Dear colleague,

Suppose that you clean a silicon deposit with atomic fluorine in argon at a pressure $p=3$ torr and record the removal rate $R$, the thickness lost per unit time, at five sample temperatures $T$. The readings below are made up for this exercise and rounded as data would be. I use the first three to infer the parameters and keep the last two as a check.

\begin{center}
\begin{tabular}{lccccc}
reading $i$ & 1 & 2 & 3 & 4 & 5 \\
\hline
$T_i$ (K) & 300 & 400 & 600 & 350 & 500 \\
$R_i$ (nm/s) & 1.13 & 2.23 & 3.18 & 1.72 & 2.88 \\
\end{tabular}
\end{center}

Each rate has an independent relative standard error $\sigma_R=1\%$, rounding included, and each temperature an independent standard error $\sigma_T=1$ K. The density of fluorine atoms in the well-mixed gas is $n_0=10^{15}\ \mathrm{cm^{-3}}$, with a relative calibration error $\sigma_n=10\%$ common to all readings. Our problem is to find the activation energy of the surface reaction and the velocities of reaction and transport, each with its error.

I treat the deposit as a flat model solid with an assumed atom density $N=5 \times 10^{22}\ \mathrm{cm^{-3}}$. Each atom leaves as $\mathrm{SiF_4}$, so that an assumed number $s=4$ of fluorine atoms is spent on it. Both values are taken as free of error, and everything inferred below belongs to this model deposit. Between the surface, at $z=0$, and the well-mixed gas lies a stagnant layer of fixed thickness $d$. Fluorine crosses it in a steady state by Fick diffusion with a uniform diffusivity $D$, as a dilute solute; in an ideal gas at $T_3$ its mole fraction $n_0k_BT_3/p$ would be $2.1\%$. No atoms recombine in the layer or on the surface, and the product does not block the surface. The surface consumes a flux $kn_s$, where $n_s$ is the fluorine density next to it and
\begin{equation}
k=k_0\,e^{-\beta E},\qquad \beta=\frac{1}{k_BT},
\end{equation}
with constant $k_0$ and $E>0$. Finally, I take $n_0$ and the transport velocity $h=D/d$ to be independent of the sample temperature.

Under these premises the density obeys $n''(z)=0$, with $n(d)=n_0$ and $Dn'(0)=kn(0)$. The solution and the flux $J=Dn'$ toward the surface are
\begin{equation}
n(z)=n_0\,\frac{1+kz/D}{1+kd/D},\qquad J=\frac{n_0}{1/k+d/D}.
\end{equation}
Removing a unit volume of solid takes $sN$ fluorine atoms, so
\begin{equation}\label{eq:series}
R=\frac{J}{sN}=\frac{n_0}{sN}\,\frac{1}{1/k+d/D}.
\end{equation}
The surface resistance $1/k$ and the transport resistance $d/D$ add in series. Their ratio is the Damk\"ohler number $\mathrm{Da}=kd/D$, and the surface sees the density $n_s=n_0/(1+\mathrm{Da})$. Since $k$ is the one factor in \eqref{eq:series} that varies with temperature, the slope of your Arrhenius plot gives the apparent activation energy
\begin{equation}\label{eq:app}
E_{\mathrm{app}}=-\frac{\partial\ln R}{\partial\beta}=E\,\frac{1/k}{1/k+d/D}=\frac{E}{1+kd/D}.
\end{equation}
This is smaller than $E$ and falls as the sample is heated, so the plot is curved, and its curvature lets us separate the two resistances.

The temperatures $T_1$, $T_2$, $T_3$ are equally spaced in $\beta$, with the step $\Delta=\beta_1-\beta_2=\beta_2-\beta_3=9.67\ \mathrm{eV^{-1}}$. Put $x=(\beta-\beta_2)/\Delta$, which takes the values $1,0,-1$ at these readings, and write $k_2$ for $k(T_2)$. The reciprocal rate $y=1/R$ is then
\begin{equation}\label{eq:y}
y=A+Bq^{x},\qquad A=\frac{sN}{n_0h},\quad B=\frac{sN}{n_0k_2},\quad q=e^{E\Delta}.
\end{equation}
The rates depend on the parameters through $A$, $B$ and $q$. They therefore cannot separate $D$ from $d$, and they give $h$ and $k_2$ in combination with $n_0/(sN)$. The energy $E$ and the Damk\"ohler number at the middle temperature, $a=k_2/h=A/B$, need no knowledge of $n_0$, $s$ or $N$.

Taking differences removes $A$: we have $y_1-y_2=B(q-1)$ and $y_2-y_3=B(q-1)/q$. Their ratio is $q$, and their difference is $y_1-2y_2+y_3=B(q-1)^2/q$. With $A=y_2-B$ the inversion is
\begin{equation}\label{eq:inv}
q=\frac{y_1-y_2}{y_2-y_3},\qquad
B=\frac{(y_1-y_2)(y_2-y_3)}{y_1-2y_2+y_3},\qquad
A=\frac{y_1y_3-y_2^2}{y_1-2y_2+y_3}.
\end{equation}
A solution with $A>0$, $B>0$ and $q>1$ requires $R_1<R_2<R_3$ and, because $y_1y_3-y_2^2=AB(q-1)^2/q$, also $R_2^2>R_1R_3$. These conditions are sufficient as well, since $y_1y_3>y_2^2$ implies $y_1+y_3>2y_2$ by the inequality of the arithmetic and geometric means. Your readings meet them and give $q=3.26$, $A=0.255$ s/nm and $B=0.193$ s/nm. Hence
\begin{equation}
E=\frac{\ln q}{\Delta}=0.122\ \mathrm{eV},\qquad
h=78.4\ \mathrm{cm/s},\qquad
k_2=103\ \mathrm{cm/s}.
\end{equation}
Transport caps the rate at $1/A=3.92$ nm/s, however fast the surface reacts. The state of the surface at the three temperatures follows from $\mathrm{Da}=aq^{-x}$:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $\mathrm{Da}$ & $n_s/n_0$ & $E_{\mathrm{app}}$ (eV) \\
\hline
300 & 0.405 & 0.712 & 0.087 \\
400 & 1.32 & 0.431 & 0.053 \\
600 & 4.30 & 0.189 & 0.023 \\
\end{tabular}
\end{center}

The surface offers the larger resistance at $T_1$, and the gas layer does so at $T_2$ and $T_3$. A straight Arrhenius line through the end points would give you $\ln(R_3/R_1)/(2\Delta)=0.0535$ eV. This is the mean of \eqref{eq:app} over the interval in $\beta$, and here it is less than half of $E$.

I propagate the errors to first order. Let $\epsilon_i$ be the relative error of the rate entered against the nominal temperature $T_i$. If the sample is hotter than nominal by $\delta T_i$, then by \eqref{eq:app} the rate is too high by the fraction $E_{\mathrm{app}}\,\delta T_i/(k_BT_i^2)$. The $\epsilon_i$ are thus independent, with variances
\begin{equation}\label{eq:sig}
\sigma_i^2=\sigma_R^2+\left(\frac{E_{\mathrm{app}}(T_i)\,\sigma_T}{k_BT_i^2}\right)^2 .
\end{equation}
This gives $\sigma_1=1.50\%$, $\sigma_2=1.07\%$ and $\sigma_3=1.00\%$, so your thermometer matters most at the cold end. The curvature on which the inversion rests is $\ln[R_2^2/(R_1R_3)]=0.325$, with the standard error $(\sigma_1^2+4\sigma_2^2+\sigma_3^2)^{1/2}=0.028$. It exceeds its error more than tenfold, so these data exclude a straight Arrhenius line.

Differentiating \eqref{eq:inv} and inserting \eqref{eq:y} gives
\begin{equation}
\delta\ln q=\frac{\delta y_1-(1+q)\,\delta y_2+q\,\delta y_3}{B(q-1)},\qquad
\delta A=\frac{\delta y_1-2q\,\delta y_2+q^2\,\delta y_3}{(q-1)^2},
\end{equation}
together with $\delta B=\delta y_2-\delta A$. Now $\delta y_i=-y_i\epsilon_i$, where $y_1=B(a+q)$, $y_2=B(a+1)$ and $y_3=B(a+1/q)$. At fixed $n_0$ we also have $\delta\ln h=-\delta A/A$ and $\delta\ln k_2=-\delta B/B$, while $\delta\ln E=\delta\ln q/\ln q$. The result is
\begin{equation}\label{eq:dE}
\delta\ln E=\frac{-(a+q)\,\epsilon_1+(1+q)(a+1)\,\epsilon_2-(aq+1)\,\epsilon_3}{(q-1)\ln q},
\end{equation}
\begin{equation}\label{eq:dh}
\delta\ln h=\frac{(a+q)\,\epsilon_1-2q(a+1)\,\epsilon_2+q(aq+1)\,\epsilon_3}{a\,(q-1)^2},
\end{equation}
\begin{equation}\label{eq:dk}
\delta\ln k_2=\frac{-(a+q)\,\epsilon_1+(q^2+1)(a+1)\,\epsilon_2-q(aq+1)\,\epsilon_3}{(q-1)^2},
\end{equation}
and $\delta\ln a=\delta\ln k_2-\delta\ln h$. Each of these has the form $\sum_i c_i\epsilon_i$ and therefore the variance $\sum_i c_i^2\sigma_i^2$. For your readings the coefficients and the relative standard errors are as follows.

\begin{center}
\begin{tabular}{ccccc}
quantity & $c_1$ & $c_2$ & $c_3$ & relative error (\%) \\
\hline
$E$ & $-1.72$ & $3.70$ & $-1.99$ & 5.1 \\
$h$ & $0.68$ & $-2.25$ & $2.57$ & 3.7 \\
$k_2$ & $-0.90$ & $5.28$ & $-3.39$ & 6.7 \\
$a$ & $-1.58$ & $7.53$ & $-5.95$ & 10.3 \\
\end{tabular}
\end{center}

The coefficients sum to 0 in \eqref{eq:dE} and to 1 in \eqref{eq:dh} and \eqref{eq:dk}. A common scale error of your thickness gauge thus leaves $E$ and $a$ unchanged and passes in full into both velocities. The calibration of $n_0$ acts in the same way with the opposite sign, because $h$ and $k_2$ are proportional to $1/n_0$. Adding $\sigma_n$ in quadrature to the relative errors of these two, I obtain
\begin{equation}
\begin{aligned}
E&=(0.122\pm 0.006)\ \mathrm{eV}, & a&=1.32\pm 0.14,\\
h&=(78\pm 8)\ \mathrm{cm/s}, & k_2&=(103\pm 12)\ \mathrm{cm/s}.
\end{aligned}
\end{equation}
The calibration is the largest contribution to the error of each velocity. The middle reading supplies $60\%$ of the variance of $E$, so it is the one to repeat first. The errors are also correlated: the covariance of two rows of the table is $\sum_i c_ic_i'\sigma_i^2$, which at fixed $n_0$ gives $E$ and $h$ the correlation coefficient $-0.92$. Errors that lower the inferred transport ceiling tend to raise the inferred activation energy.

If the three $\sigma_i$ had a common value $\sigma$, the relative error of $E$ would be $G\sigma$, with
\begin{equation}
G=\frac{\sqrt{(a+q)^2+(1+q)^2(a+1)^2+(aq+1)^2}}{(q-1)\ln q}.
\end{equation}
At fixed $q$ every term under the root grows with $a$, and for large $a$ the factor approaches $a\sqrt{2(1+q+q^2)}/[(q-1)\ln q]$. A thick layer therefore hides the surface kinetics in proportion to its thickness. Here $G=4.5$, and halving $d$ would reduce it to $3.3$.

Readings 4 and 5 have not entered the inversion, so they test the model. From \eqref{eq:y}, the error of a predicted rate is
\begin{equation}
\delta\ln R(x)=\frac{\mathrm{Da}\;\delta\ln h+\delta\ln k_2-x\,\delta\ln q}{1+\mathrm{Da}}=\sum_{i=1}^{3}w_i(x)\,\epsilon_i ,
\end{equation}
where the weights $w_i$ follow on inserting \eqref{eq:dE}, \eqref{eq:dh} and \eqref{eq:dk}. The residual $\ln[R_j/R(x_j)]$ of a check reading then has the variance $\sigma_j^2+\sum_i w_i^2\sigma_i^2$, with $\sigma_j$ from \eqref{eq:sig}. At 350 K the prediction is 1.74 nm/s and the residual is $(-1.0\pm 1.6)\%$. At 500 K they are 2.85 nm/s and $(0.9\pm 1.3)\%$. Both residuals lie within one standard error of zero.

All these error bars are conditional on the premise that $n_0$ and $h$ do not vary with $T$. To find how much rests on it, I invert the same readings with a second model. Let the gas take the sample temperature at fixed pressure and fixed fluorine mole fraction, so that $n_0\propto1/T$ by the ideal gas law, and let $h\propto T^m$ with an assumed exponent $m=1.5$. With $\theta=T/T_2$, and primes for the new parameters, \eqref{eq:series} becomes
\begin{equation}
Y\equiv\frac{y}{\theta}=A'\theta^{-m}+B'(q')^{x}.
\end{equation}
Write $g_i=\theta_i^{-m}$. The three numbers $Y_i-A'g_i$ form a geometric progression, so $(Y_1-A'g_1)(Y_3-A'g_3)=(Y_2-A')^2$, or
\begin{equation}
(g_1g_3-1)\,A'^2+(2Y_2-g_3Y_1-g_1Y_3)\,A'+Y_1Y_3-Y_2^2=0 .
\end{equation}
For your readings the leading coefficient is negative and the constant term positive, so there is one positive root, $A'=0.364$ s/nm. Then $B'=Y_2-A'$ and $q'=(Y_1-A'g_1)/B'$, which give $E'=\ln q'/\Delta=0.206$ eV and $a'=A'/B'=4.31$. The change of premise has raised the activation energy by more than ten of its standard errors. The residuals of the check readings become $-3.3\%$ and $2.9\%$. They are larger in magnitude than before, which favours the first model, but the rates predicted by the two models differ by $2.3\%$ at $T_4$ and by $2.0\%$ at $T_5$.

Compared with each other and with your five readings on an Arrhenius plot, the two models are hard to tell apart, although one has $E=0.122$ eV and the other, with $m=1.5$, has $E'=0.206$ eV. Both pass through the first three readings by construction. As the sample is heated, the first model bends away from its surface limit $1/(Bq^x)$, a straight line of slope $-E$, toward its transport ceiling $1/A=3.92$ nm/s; the two limits cross where $\mathrm{Da}=1$.

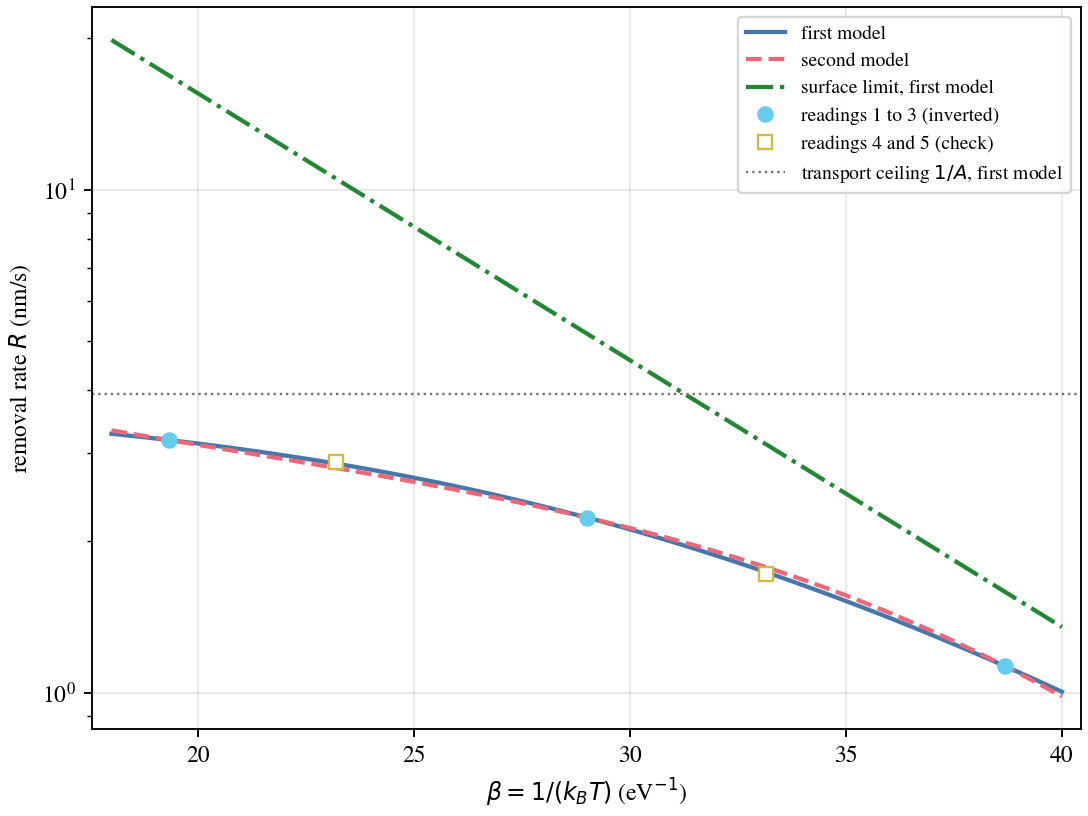

You can separate the resistances without any temperature law by holding the sample at $T_2$ and halving $d$, with $n_0$ and $D$ unchanged. In either model this halves the transport resistance and leaves the surface resistance as it was. The rate rises by a factor $\rho$, from which $a$ follows:
\begin{equation}
\rho=\frac{1+a}{1+a/2},\qquad a=\frac{2(\rho-1)}{2-\rho},\qquad
\delta\ln a=\frac{(1+a)(2+a)}{a}\,\delta\ln\rho .
\end{equation}
The first model predicts $\rho=1.40$ and the second $\rho=1.68$. With the true sample temperature the same in both runs, the two rate errors give a measured $\rho$ the relative error $\sqrt2\,\sigma_R=1.4\%$, less than a tenth of the relative difference between these predictions. If the first model holds, one such pair of runs fixes $a$ at their common temperature to $8.3\%$, independently of the calibration of $n_0$ and of how $n_0$ and $D/d$ depend on temperature.

With best regards